# Steering a nonlinear Hall current

In a nonmagnetic layer without a magnetic field, a static in-plane field $\mathbf E$ can drive a transverse current quadratic in the field,

$$\mathbf j=\frac{e^3\tau}{\hbar^2}(\mathbf D\cdot\mathbf E)\,\mathbf E\times\hat{\mathbf z},$$

where $\tau$ is the relaxation time and $\mathbf D$ the Berry curvature dipole. The maps show this contribution for two model crystals: tilted Dirac cones (a) and a honeycomb lattice with bond length $a_0$ (b). Side jumps and skew scattering are left out. $E_0$ is a reference field.

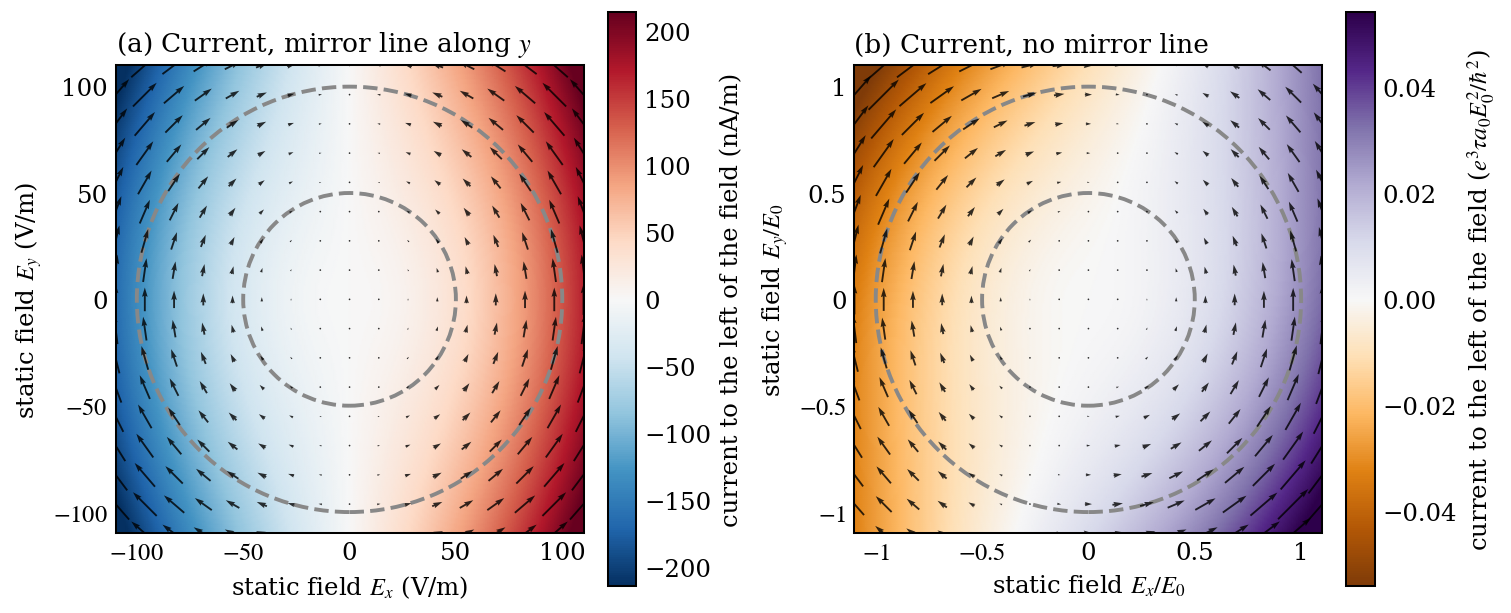

## Exercise

A field of strength $2E_0$, outside the map, is applied to crystal (b). Assume that the quadratic law still holds.

1. Which field direction gives the largest current to the left of the field, and how large is it?
2. The field is now turned to $+y$, at the same strength. Find the size and direction of the current.

## Solution

**1.** The current vanishes where $\mathbf D\cdot\mathbf E=0$, so the white line in (b) is perpendicular to $\mathbf D$. It meets the top edge, $E_y=1.1E_0$, near $E_x=0.33E_0$. It is therefore tilted from the $y$ axis by $\arctan(0.33/1.1)\approx17^\circ$.

At fixed strength, the current is largest perpendicular to this line. Leftward current is positive, which selects the purple side: the field points $17^\circ$ below $+x$, antiparallel to $\mathbf D$.

Where that direction crosses the outer circle, the colour reads about $0.03$. Doubling the field multiplies the current by four:

$$j_{\max}\approx4\times0.03=0.12\quad\text{in units of }e^3\tau a_0E_0^2/\hbar^2.$$

**2.** At fixed strength, the current follows the cosine of the angle from the best direction. For $+y$ this angle is $90^\circ+17^\circ=107^\circ$, so

$$j\approx0.12\cos107^\circ\approx-0.035$$

in the same units. The minus sign means to the right of the field, along $+x$, as the small arrows near the top of the outer circle confirm.

In (a), the same field direction lies on the white line: the mirror forbids this current at any strength.